# Cylindrically truncated Coulomb kernel: a two-site ribbon

**Result.** Cutting $1/r$ at distance $R$ from the wire axis direction $z$ leaves a head that diverges logarithmically, so the static RPA element $\varepsilon_{00}(q)$ of a semiconducting wire tends to 1 as $q^2\ln(1/q)$.

## Kernel

Let $u(\mathbf k)=\int e^{-i\mathbf k\cdot\mathbf r}\,\theta(R-\rho)\,r^{-1}\,d^3r$, with $\rho$ the distance perpendicular to $z$, $k_p=|\mathbf k_\perp|$ and $k_z\neq0$. The $z$ integral gives $2K_0(|k_z|\rho)$ and the angular one $2\pi J_0(k_p\rho)$, so

$$u=4\pi\int_0^R\rho\,J_0(k_p\rho)K_0(|k_z|\rho)\,d\rho .$$

Since

$$\frac{d}{d\rho}\big[k_p\rho J_1K_0-|k_z|\rho J_0K_1\big]=k^2\rho J_0K_0$$

and the bracket tends to $-1$ at $\rho\to0$,

$$u=\frac{4\pi}{k^2}\big[1+k_pR\,J_1(k_pR)K_0(|k_z|R)-|k_z|R\,J_0(k_pR)K_1(|k_z|R)\big].$$

For $k_p=0$ and $k_z=q\to0^+$, the expansion of $K_1$ gives the head

$$u(0,q)\to-2\pi R^2\big[\ln(qR/2)+\gamma-\tfrac12\big].$$

At fixed $k_p>0$ the kernel also diverges logarithmically as $k_z\to0$, unless $J_1(k_pR)=0$.

## Smallest model

Represent an armchair graphene nanoribbon by a model semiconductor with one bond per period $a$:

- Two sites at $z=\pm d/2$ are coupled by hopping $-t$, with no hopping between periods.
- Two electrons of opposite spin fill the bonding level. The gap is $2t$.
- Site orbitals do not overlap, and their densities have no extent along $z$.

The operator $e^{-iqz}$ connects bonding and antibonding levels with squared modulus $\sin^2(qd/2)$. Two spins and two time orderings give the static response per length

$$\chi(q)=-\frac{2}{at}\sin^2\frac{qd}{2}.$$

With one ribbon per transverse cell of area $A$ and $C=e^2/(4\pi\epsilon_0)$, the convention $\varepsilon=1-v\chi$ yields

$$\varepsilon_{00}(q)=1+\frac{2C}{Aat}\sin^2\frac{qd}{2}\;\frac{4\pi}{q^2}\big[1-qR\,K_1(qR)\big].$$

## Comparison with the general statement

In a gapped wire with smooth bands, orthogonality makes the interband matrix element of $e^{-iqz}$ linear in $q$. Hence $\chi\to-\alpha q^2$, and

$$\varepsilon_{00}-1\to\frac{2\pi R^2C\alpha}{A}\,q^2\Big[\ln\frac{2}{qR}-\gamma+\frac12\Big].$$

The model has $\alpha=d^2/(2at)$. Without truncation, $4\pi/q^2$ would cancel the $q^2$ and leave $\varepsilon_{00}-1\to4\pi C\alpha/A$.

Take assumed values $a=$ 0.4 nm, $d=$ 0.15 nm, $t=$ 1 eV, ribbon diameter $w=$ 1 nm, square cell side $L=$ 3 nm and $R=$ 1.5 nm. Here $w<R<L-w$: all pairs within a ribbon interact, and no pairs in different ribbons do.

| $q$ (nm⁻¹) | $\varepsilon_{00}-1$, model | leading form | model / leading | untruncated $\varepsilon_{00}-1$ |
|---|---|---|---|---|
| 0.3 | 0.00841 | 0.00810 | 1.0390 | 0.0565 |
| 0.1 | 0.00160 | 0.00160 | 1.0036 | 0.0565 |
| 0.01 | 3.06 × 10⁻⁵ | 3.06 × 10⁻⁵ | 1.0000 | 0.0565 |

The ratio moves towards 1 as $q$ falls, while the untruncated column tends to 0.0565. The leading form carries $R^2/A$, so $\varepsilon_{00}$ depends on the chosen cutoff and cell: compare it between calculations at equal $R$ and $A$.

How does the truncation change the small-$q$ behaviour of $\varepsilon_{00}$, and where does the leading form describe it? The plot shows $\varepsilon_{00}-1$ against $q$ at fixed $R=$ 1.5 nm and $L=$ 3 nm, with $a=$ 0.4 nm, $d=$ 0.15 nm and $t=$ 1 eV. The truncated model falls towards zero and merges with the leading form as $q$ decreases, while the untruncated curve stays nearly flat; at the upper end of the range the leading form bends down and leaves the model.

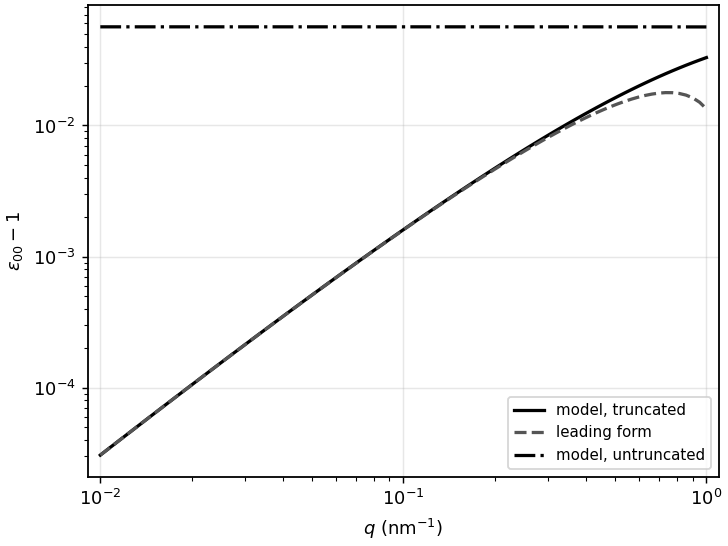

